# Same energy, same mixture

An electron moving through a semiconductor carries a blend of two wave patterns. One belongs to the bottom of the upper band, the other to the top of the band below. At rest the electron has only the first. As its wavenumber $k$ grows, the second mixes in, although the electron stays entirely in the upper band. The share of this second pattern is the valence character $w$.

How fast the blending sets in depends on a coupling strength $P$. The figure compares model crystals with equal gaps but different $P$. The blue one resembles indium arsenide at room temperature; the other two are invented.

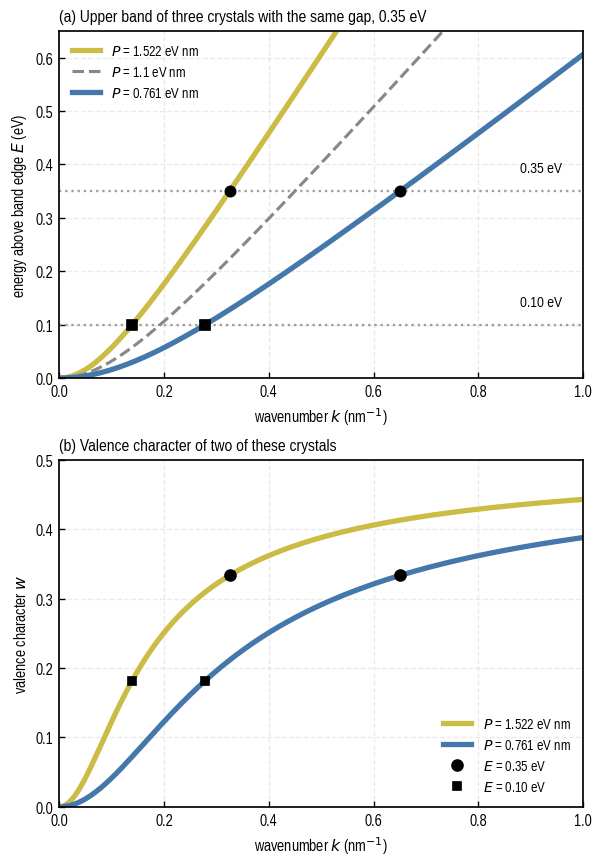

Follow the two circles in (a) down to (b). They mark the same energy, and doubling $P$ has halved the wavenumber. Their height in (b), however, has not changed. The squares behave in the same way. The model contains $P$ and $k$ only as the product $Pk$, so a stronger coupling reaches the same energy and the same blend at a smaller $k$.

The dashed crystal has no curve in (b), but you can now draw it. Find where it crosses the upper dotted line in (a), carry that wavenumber down, and put a point level with the circles. Do the same with the lower dotted line and the squares. As a check, $Pk$ at your first point should be about 0.5 eV, as it is for both circles.

Now change the gap. The blend depends only on $Pk$ divided by the gap, so doubling both $P$ and the gap leaves its curve untouched. The blue curve in (b) therefore also describes a crystal with the yellow one's $P$ and a gap of 0.70 eV. Only the energies need new labels: the blue circle now stands for 0.70 eV, the square for 0.20 eV.

The rule is exact when the gap and the coupling between two patterns alone set the energy. Real crystals add a free electron's kinetic energy, which depends on $k$ but not $P$, and further patterns. Both shift the shares somewhat.